\section*{Contact pseudopotential and the renormalised coupling constant}

The s-wave scattering of two slow atoms by a short-range potential is fixed by one length, the scattering length $a$. We construct a contact interaction that reproduces this scattering and write it with creation and annihilation operators. We then derive how the strength of a plain delta function must depend on a momentum cutoff in order to describe the same collision.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The particles are nonrelativistic spinless bosons of two species, with masses $m_1$ and $m_2$. They interact in pairs and collide elastically.
\item The potential $U(r)$ of each kind of pair is real, central, bounded, and zero beyond a range $r_0$. It has no bound state or resonance at zero energy in any partial wave, so that $a$ is finite. We also take $a\neq0$.
\item The collisions are slow: the relative wave number $k$ satisfies $kr_0\ll1$ and the condition \eqref{eq:slow} below. We also assume that scattering in the partial waves of nonzero angular momentum can be neglected at this $k$.
\item The particles occupy a periodic box of volume $V$. Scattering is treated in the limit $V\to\infty$, in which $V^{-1}\sum_{\mathbf p}$ becomes $\int d^3p/(2\pi)^3$.
\end{enumerate}

For two particles with wave vectors $\mathbf k_1$ and $\mathbf k_2$, the reduced mass and the relative wave vector are
\begin{equation}
m_r=\frac{m_1m_2}{m_1+m_2},\qquad
\mathbf k=\frac{m_2\mathbf k_1-m_1\mathbf k_2}{m_1+m_2}.
\label{eq:rel}
\end{equation}
Two particles of the same mass $m$ have $m_r=m/2$. The centre of mass moves freely, and the wave function of the separation $\mathbf r$ obeys
\begin{equation}
-\frac{\hbar^2}{2m_r}\nabla^2\psi+U(r)\psi=E\psi,\qquad E=\frac{\hbar^2k^2}{2m_r}.
\label{eq:schr}
\end{equation}
The scattering amplitude $f$, a length, is defined by the form of $\psi$ at large distance, an incident plane wave plus an outgoing spherical wave:
\begin{equation}
\psi\to e^{i\mathbf k\cdot\mathbf r}+f\,\frac{e^{ikr}}{r}.
\label{eq:asym}
\end{equation}
This definition uses the unsymmetrised wave for like and unlike pairs. The exchange symmetry of like bosons enters in Step 3 through the operators.

\subsection*{Step 1: the scattering length}

Decompose $\psi$ into partial waves of angular momentum $\hbar l$. Under premise 2, Wigner's threshold law says that wave $l$ contributes a term of order $k^{2l}$ to $f$ as $k\to0$. By premise 3 we neglect the scattering in the waves $l\ge1$ and keep the spherically symmetric wave $l=0$, the s wave.

Write the s wave as $u(r)/r$. For $r>r_0$, Eq.~\eqref{eq:schr} becomes $u''+k^2u=0$, so $u\propto\sin(kr+\eta)$, which defines the phase shift $\eta$. The average of the incident plane wave over directions is $\sin(kr)/(kr)$, so Eq.~\eqref{eq:asym} gives
\begin{equation}
u=\frac{\sin kr}{k}+fe^{ikr}=\frac{(1+2ikf)\,e^{ikr}-e^{-ikr}}{2ik}.
\end{equation}
Since $\sin(kr+\eta)$ is proportional to $e^{2i\eta}e^{ikr}-e^{-ikr}$, comparison yields $1+2ikf=e^{2i\eta}$, or
\begin{equation}
f=\frac{1}{k\cot\eta-ik}.
\label{eq:f}
\end{equation}
For a potential obeying premise 2, the effective-range expansion holds:
\begin{equation}
k\cot\eta=-\frac1a+\frac12r_ek^2+O(k^4).
\label{eq:ere}
\end{equation}
It defines the scattering length $a$, with its sign, and the effective range $r_e$. As $k\to0$ the outer solution becomes the straight line $u\propto1-r/a$, so $a$ is the point at which this line crosses zero.

The second part of premise 3 is the requirement
\begin{equation}
\left|k\cot\eta+\frac1a\right|\ll\left|\frac1a+ik\right|,
\label{eq:slow}
\end{equation}
whose left side is $|r_e|k^2/2$ to leading order. It allows us to replace $k\cot\eta$ by $-1/a$ in Eq.~\eqref{eq:f}, with the result
\begin{equation}
f_0=-\frac{a}{1+ika}.
\label{eq:f0}
\end{equation}
If in addition $k|a|\ll1$, the amplitude reduces to the constant $-a$. Two potentials with the same $a$ have the same $f_0$, so we may replace $U(r)$ by any interaction that produces Eq.~\eqref{eq:f0}.

\subsection*{Step 2: the contact pseudopotential}

Take the outer s wave with $k\cot\eta=-1/a$ and continue it inward to the origin. With a normalisation constant $C$ it reads
\begin{equation}
\psi=\frac{C}{r}\left(\cos kr-\frac{\sin kr}{ka}\right)
=C\left(\frac1r-\frac1a\right)+O(r).
\label{eq:bp}
\end{equation}
The potential now enters through the ratio of the constant term to the $1/r$ term. We look for an equation, valid at all $\mathbf r$, that imposes this ratio.

For $r>0$ the function \eqref{eq:bp} solves the free wave equation. At the origin its singular part produces a delta function, because $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$. Hence
\begin{equation}
-\frac{\hbar^2}{2m_r}\left(\nabla^2+k^2\right)\psi=\frac{2\pi\hbar^2}{m_r}\,C\,\delta(\mathbf r).
\label{eq:source}
\end{equation}
To express $C$ through $\psi$, multiply Eq.~\eqref{eq:bp} by $r$ and differentiate. The multiplication turns the singular term into a constant, which the derivative removes:
\begin{equation}
\left.\frac{\partial(r\psi)}{\partial r}\right|_{r=0}=-\frac Ca.
\label{eq:C}
\end{equation}
Insert this $C$ into Eq.~\eqref{eq:source} and move the source to the left side. The result is Eq.~\eqref{eq:schr} with $U(r)$ replaced by the pseudopotential
\begin{equation}
\hat U_{\mathrm{ps}}\psi=g\,\delta(\mathbf r)\,\frac{\partial}{\partial r}(r\psi),\qquad
g=\frac{2\pi\hbar^2a}{m_r}.
\label{eq:ps}
\end{equation}
The coupling constant $g$ has the dimension of energy times volume. With one scattering length for each kind of pair, and $m_r=m_i/2$ for like pairs, the couplings are
\begin{equation}
g_{ii}=\frac{4\pi\hbar^2a_{ii}}{m_i}\quad(i=1,2),\qquad
g_{12}=\frac{2\pi\hbar^2a_{12}}{m_r}.
\label{eq:gij}
\end{equation}

To confirm the construction, take the wave \eqref{eq:asym} for all $r>0$. Its singular coefficient is $C=f$, and $\partial(r\psi)/\partial r$ equals $1+ikf$ at the origin. Equation~\eqref{eq:C} then requires $f=-a(1+ikf)$, whose solution is $f_0$. The pseudopotential thus reproduces Eq.~\eqref{eq:f0} at any value of $ka$.

\subsection*{Step 3: second quantisation}

Let $\hat a^\dagger_{\mathbf k}$ create, and $\hat a_{\mathbf k}$ annihilate, a boson of species 1 in the plane wave $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$. The operators $\hat b^\dagger_{\mathbf k}$ and $\hat b_{\mathbf k}$ do the same for species 2. They obey
\begin{equation}
[\hat a_{\mathbf k},\hat a^\dagger_{\mathbf p}]=[\hat b_{\mathbf k},\hat b^\dagger_{\mathbf p}]=\delta_{\mathbf k\mathbf p},
\label{eq:comm}
\end{equation}
and all other commutators vanish. A mode holding $N$ particles has $\hat a|N\rangle=\sqrt N\,|N-1\rangle$, and $|0\rangle$ denotes the empty box.

In second quantisation a pair interaction annihilates two particles and creates two, weighted by its matrix element between products of plane waves. Integration over the centre of mass conserves the total wave vector, so incoming $\mathbf k,\mathbf p$ go to outgoing $\mathbf k+\mathbf q,\mathbf p-\mathbf q$. If $\boldsymbol\kappa$ and $\boldsymbol\kappa'$ are the relative wave vectors before and after, the remaining integral is
\begin{equation}
\frac gV\int d^3r\,e^{-i\boldsymbol\kappa'\cdot\mathbf r}\,\delta(\mathbf r)\,
(1+i\boldsymbol\kappa\cdot\mathbf r)\,e^{i\boldsymbol\kappa\cdot\mathbf r}=\frac gV.
\label{eq:me}
\end{equation}
The matrix element is the same for every momentum transfer $\hbar\mathbf q$. The interaction Hamiltonian is therefore
\begin{equation}
\begin{split}
\hat H_{\mathrm{int}}=\sum_{\mathbf k,\mathbf p,\mathbf q}\Big[
&\frac{g_{11}}{2V}\,\hat a^\dagger_{\mathbf k+\mathbf q}\hat a^\dagger_{\mathbf p-\mathbf q}\hat a_{\mathbf p}\hat a_{\mathbf k}
+\frac{g_{22}}{2V}\,\hat b^\dagger_{\mathbf k+\mathbf q}\hat b^\dagger_{\mathbf p-\mathbf q}\hat b_{\mathbf p}\hat b_{\mathbf k}\\
&+\frac{g_{12}}{V}\,\hat a^\dagger_{\mathbf k+\mathbf q}\hat b^\dagger_{\mathbf p-\mathbf q}\hat b_{\mathbf p}\hat a_{\mathbf k}\Big].
\end{split}
\label{eq:H}
\end{equation}
The factors $1/2$ appear because the sum visits each like pair twice and each unlike pair once.

Equation~\eqref{eq:me} applies the derivative to one plane wave at a time. This is justified for states made of finitely many plane waves, such as the unperturbed states of first-order perturbation theory. Put $N_1$ and $N_2$ particles into the modes of zero wave vector. The expectation value of Eq.~\eqref{eq:H} comes from the terms with $\mathbf k=\mathbf p=\mathbf q=0$, and $\langle N|\hat a^\dagger\hat a^\dagger\hat a\hat a|N\rangle=N(N-1)$ gives
\begin{equation}
E^{(1)}=\frac{g_{11}N_1(N_1-1)}{2V}+\frac{g_{22}N_2(N_2-1)}{2V}+\frac{g_{12}N_1N_2}{V}.
\label{eq:E1}
\end{equation}
Each pair contributes its own $g/V$. In particular, adding one particle of species 1 to species 2 at density $n_2=N_2/V$ costs the first-order energy $g_{12}n_2$.

The scattered wave, however, contains the infinite superposition
\begin{equation}
\frac1r=\int\frac{d^3p}{(2\pi)^3}\,\frac{4\pi}{p^2}\,e^{i\mathbf p\cdot\mathbf r}.
\end{equation}
Multiplying by $r$ and differentiating gives zero on the left. Doing so under the integral and setting $r=0$ gives $(2/\pi)\int_0^\infty dp$, which diverges. The two operations cannot be interchanged: Eq.~\eqref{eq:H} has the matrix elements of a plain delta function and has lost the derivative that removed the singularity. To go beyond first order we limit the momenta and determine the strength afresh.

\subsection*{Step 4: a bare delta function with a cutoff}

Consider one kind of pair and drop the species indices on $g$ and $a$. Introduce a cutoff wave number $\Lambda$ and a strength $U_0$, called the bare coupling. For unlike and like pairs, respectively, define
\begin{equation}
\begin{aligned}
\hat H_\Lambda&=\frac{U_0}{V}\sum_{\mathbf K}\hat P^\dagger_{\mathbf K}\hat P_{\mathbf K},
&\hat P_{\mathbf K}&={\sum_{\mathbf k}}'\,\hat b_{\mathbf K-\mathbf k}\hat a_{\mathbf k},\\
\hat H_\Lambda&=\frac{U_0}{2V}\sum_{\mathbf K}\hat P^\dagger_{\mathbf K}\hat P_{\mathbf K},
&\hat P_{\mathbf K}&={\sum_{\mathbf k}}'\,\hat a_{\mathbf K-\mathbf k}\hat a_{\mathbf k}.
\end{aligned}
\label{eq:HL}
\end{equation}
The operator $\hat P_{\mathbf K}$ removes a pair of total wave vector $\mathbf K$. The prime keeps the terms whose relative wave vector, Eq.~\eqref{eq:rel}, is shorter than $\Lambda$. Without the prime, and with $U_0$ replaced by $g$, these are the terms of Eq.~\eqref{eq:H}.

An unlike pair with zero total momentum has the state $|\Psi\rangle=\sum_{\mathbf p}\phi_{\mathbf p}\hat a^\dagger_{\mathbf p}\hat b^\dagger_{-\mathbf p}|0\rangle$. The commutators \eqref{eq:comm} give $\hat P_0|\Psi\rangle=\sum_{p<\Lambda}\phi_{\mathbf p}|0\rangle$. Add the kinetic energy $\varepsilon_p=\hbar^2p^2/2m_r$ of the pair and compare coefficients in the Schr\"odinger equation:
\begin{equation}
(E-\varepsilon_p)\,\phi_{\mathbf p}=\theta(\Lambda-p)\,\frac{U_0}{V}\sum_{p'<\Lambda}\phi_{\mathbf p'},
\label{eq:two}
\end{equation}
where $\theta$ is the unit step function. For a like pair, replace $\hat b^\dagger$ by $\hat a^\dagger$ and take $\phi_{-\mathbf p}=\phi_{\mathbf p}$. Either annihilator can now remove either particle, so $\hat P_0|\Psi\rangle$ doubles. This factor 2 cancels the $1/2$ in Eq.~\eqref{eq:HL}, and Eq.~\eqref{eq:two} holds again, with $m_r=m/2$.

Now let $V\to\infty$. Below the cutoff, the right side of Eq.~\eqref{eq:two} is independent of $\mathbf p$; this constant is the transition matrix element, or T matrix,
\begin{equation}
T=U_0\int_{p<\Lambda}\frac{d^3p}{(2\pi)^3}\,\phi(\mathbf p).
\label{eq:Tdef}
\end{equation}
For an incident wave with $k<\Lambda$, the solution is
\begin{equation}
\phi(\mathbf p)=(2\pi)^3\delta(\mathbf p-\mathbf k)+\frac{T\,\theta(\Lambda-p)}{E-\varepsilon_p+i0},
\label{eq:phi}
\end{equation}
where the infinitesimal $+i0$ selects the outgoing wave. To read off $f$, use the Green function of the free wave equation,
\begin{equation}
\int\frac{d^3p}{(2\pi)^3}\,\frac{e^{i\mathbf p\cdot\mathbf r}}{E-\varepsilon_p+i0}
=-\frac{m_r}{2\pi\hbar^2}\,\frac{e^{ikr}}{r}.
\end{equation}
The region $p>\Lambda$ contains no pole, and an integration by parts shows that its contribution decays as $1/r^2$. Removing it leaves the outgoing $1/r$ wave unchanged, so comparison with Eq.~\eqref{eq:asym} gives
\begin{equation}
f=-\frac{m_r}{2\pi\hbar^2}\,T.
\label{eq:fT}
\end{equation}

Inserting Eq.~\eqref{eq:phi} into Eq.~\eqref{eq:Tdef} yields $T=U_0[1+TG(k)]$, that is,
\begin{equation}
\frac1T=\frac1{U_0}-G(k),\qquad
G(k)=\int_{p<\Lambda}\frac{d^3p}{(2\pi)^3}\,\frac{1}{E-\varepsilon_p+i0}.
\label{eq:T}
\end{equation}
After the angular integration, $G$ is $m_r/(\pi^2\hbar^2)$ times the integral of $p^2/(k^2-p^2+i0)$ from $0$ to $\Lambda$. Split this integrand into $-1+k^2/(k^2-p^2+i0)$ and use $1/(z+i0)=\mathcal P(1/z)-i\pi\delta(z)$, where $\mathcal P$ is the principal value. The constant gives $-\Lambda$, the principal value gives a logarithm, and the delta function gives $-i\pi k/2$:
\begin{equation}
G(k)=-\frac{m_r}{\pi^2\hbar^2}\left[\Lambda-\frac k2\ln\frac{\Lambda+k}{\Lambda-k}+\frac{i\pi k}{2}\right].
\label{eq:G}
\end{equation}

\subsection*{Step 5: the renormalised coupling}

The cutoff model must have the scattering length of the original potential, so we require $f\to-a$ as $k\to0$. By Eqs.~\eqref{eq:fT} and \eqref{eq:ps}, this means $T\to g$. Equation~\eqref{eq:T} at zero energy then gives the central result:
\begin{equation}
\boxed{\;\frac1g=\frac1{U_0}+\int_{p<\Lambda}\frac{d^3p}{(2\pi)^3}\,\frac{2m_r}{\hbar^2p^2}
=\frac1{U_0}+\frac{m_r\Lambda}{\pi^2\hbar^2}\;}
\label{eq:ren}
\end{equation}
For identical bosons of mass $m$ it reads
\begin{equation}
\frac1g=\frac1{U_0}+\frac1V\sum_{0<p<\Lambda}\frac{m}{\hbar^2p^2},\qquad g=\frac{4\pi\hbar^2a}{m},
\end{equation}
with the sum understood in the limit $V\to\infty$. The renormalised coupling $g$ is fixed by the collision. The cutoff is our choice, and the bare coupling has to follow it:
\begin{equation}
U_0=\frac{g}{1-x},\qquad x=\frac{2a\Lambda}{\pi},\qquad x\neq1.
\label{eq:U0}
\end{equation}

Three consequences follow. First, $U_0$ is close to $g$ when $|x|\ll1$, while for $a>0$ it diverges at $\Lambda=\pi/2a$ and is negative above that value. Setting $U_0=g$ regardless of the cutoff would, by Eq.~\eqref{eq:ren}, produce the scattering length
\begin{equation}
\tilde a=\frac{a}{1+x},
\label{eq:naive}
\end{equation}
which tends to zero as $\Lambda\to\infty$. A delta function of fixed strength thus ceases to scatter when the cutoff is removed.

Second, eliminating $U_0$ between Eqs.~\eqref{eq:T} and \eqref{eq:ren} cancels the term linear in $\Lambda$ at every $k<\Lambda$. The amplitude of the cutoff model becomes
\begin{equation}
f_\Lambda=-\left[\frac1a-\frac k\pi\ln\frac{\Lambda+k}{\Lambda-k}+ik\right]^{-1}.
\label{eq:fL}
\end{equation}
For $k\ll\Lambda$ the logarithm is $2k/\Lambda$ to leading order, so the model has the effective range $4/(\pi\Lambda)$ in the sense of Eq.~\eqref{eq:ere}. As $\Lambda\to\infty$ at fixed $a$, $f_\Lambda$ tends to $f_0$. The renormalised delta function and the pseudopotential then give the same two-body scattering.

Third, the same cancellation works in perturbation theory. At fixed cutoff, Eq.~\eqref{eq:T} expands as $T=U_0+U_0^2G(k)+\dots$, and Eq.~\eqref{eq:ren} as $U_0=g-g^2G(0)+\dots$. Together they give
\begin{equation}
T=g+g^2\,[G(k)-G(0)]+O(g^3).
\end{equation}
By Eq.~\eqref{eq:G}, the second-order term has the finite limit $-ika\,g$ as $\Lambda\to\infty$. Under premises 1 to 4, Eq.~\eqref{eq:H} used to first order therefore gives the two-body s-wave amplitude when $k|a|\ll1$. Higher orders are obtained from Eq.~\eqref{eq:HL} with the bare coupling \eqref{eq:U0}.

\subsection*{Numerical illustration: $^{41}$K and $^{87}$Rb}

Let species 1 be $^{41}$K with $m_1=40.96$ amu and species 2 be $^{87}$Rb with $m_2=86.91$ amu, so that $m_r=27.8$ amu. We model their interaction by a square well of assumed radius $r_0=5$ nm, with its depth chosen to give an assumed scattering length $a_{12}=10$ nm. The results below belong to this model. Equation~\eqref{eq:gij} gives
\begin{equation}
g_{12}=\frac{2\pi\hbar^2a_{12}}{m_r}=0.0943\ \mathrm{meV\,nm^3}.
\end{equation}
In rubidium of density $n_2=10^{14}\ \mathrm{cm^{-3}}$, the first-order energy of one added potassium atom, from Eq.~\eqref{eq:E1}, corresponds to the frequency $g_{12}n_2/(2\pi\hbar)=2.28$ kHz.

To find the depth $W$, set $U=-W$ for $r<r_0$ and define $\gamma=r_0\sqrt{2m_rW}/\hbar$. Inside the well $u\propto\sin Qr$, with $Q^2=k^2+\gamma^2/r_0^2$. Continuity of $u'/u$ at $r_0$, and its limit for $k\to0$, give
\begin{equation}
\tan(kr_0+\eta)=\frac kQ\tan Qr_0,\qquad
a_{12}=r_0\left(1-\frac{\tan\gamma}{\gamma}\right).
\label{eq:well}
\end{equation}
The root between $\pi/2$ and $\pi$ is $\gamma=2.03$, so $W/k_B=1.43$ mK, where $k_B$ is Boltzmann's constant. The volume integral of this potential is $-4\pi Wr_0^3/3=-0.0647\ \mathrm{meV\,nm^3}$. Its sign is opposite to that of $g_{12}$, so the coupling constant cannot be identified with that integral.

At a collision energy $E/k_B=100$ nK we have $kr_0=0.0169$ and $ka_{12}=0.0339$. The s-wave amplitude of the well, from Eqs.~\eqref{eq:f} and \eqref{eq:well}, differs from the pseudopotential amplitude by $|f/f_0-1|=0.023\,\%$. For four cutoffs, Eqs.~\eqref{eq:U0}, \eqref{eq:naive} and \eqref{eq:fL} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Lambda$ (nm$^{-1}$) & $x$ & $U_0/g_{12}$ & $\tilde a$ (nm) & $|f_\Lambda/f_0-1|$ (\%)\\
\hline
$0.02$ & $0.127$ & $1.15$ & $8.87$ & $0.37$\\
$0.1$ & $0.637$ & $2.75$ & $6.11$ & $0.073$\\
$0.5$ & $3.18$ & $-0.458$ & $2.39$ & $0.015$\\
$2$ & $12.7$ & $-0.0852$ & $0.728$ & $0.0037$\\
\hline
\end{tabular}
\end{center}

The bare coupling changes sign between the second and third rows, at $\Lambda=\pi/(2a_{12})=0.157\ \mathrm{nm^{-1}}$. With $U_0$ held at $g_{12}$, the scattering length $\tilde a$ falls below a tenth of $a_{12}$ in the last row. With $U_0$ adjusted according to Eq.~\eqref{eq:ren}, the amplitude stays within one per cent of $f_0$ in all four rows and approaches it as the cutoff grows.

The sharp peak in $|U_0|/g_{12}$, plotted against the cutoff for $a_{12}=10$ nm, is the pole of Eq.~\eqref{eq:U0} at $x=1$, with $U_0$ positive to its left and negative to its right. The second curve, $\tilde a/a_{12}$ from Eq.~\eqref{eq:naive}, shows the steady loss of scattering length when $U_0$ is held at $g_{12}$ instead. Both ratios are close to 1 for $x\ll1$, where the bare and renormalised couplings nearly agree, and both fall as $1/\Lambda$ for $x\gg1$.

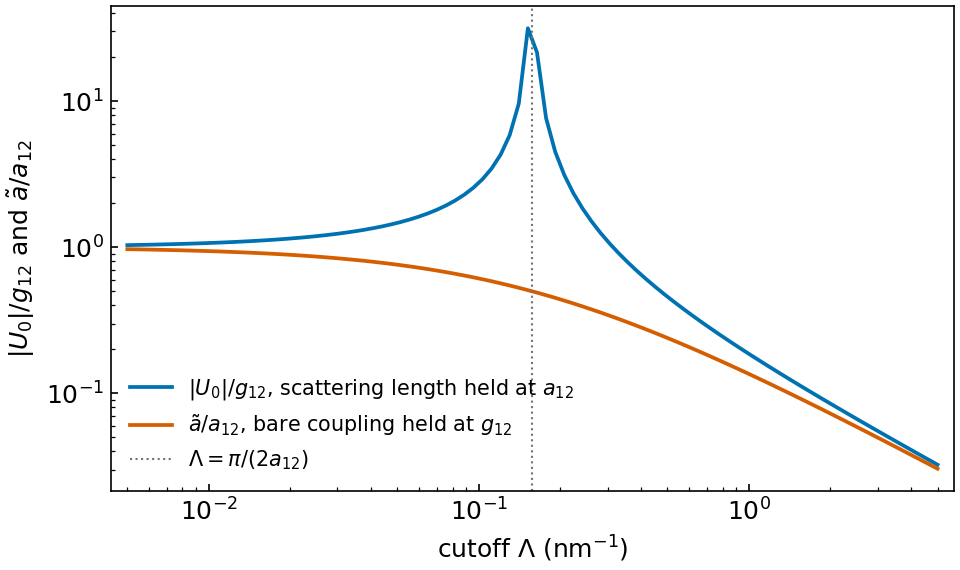

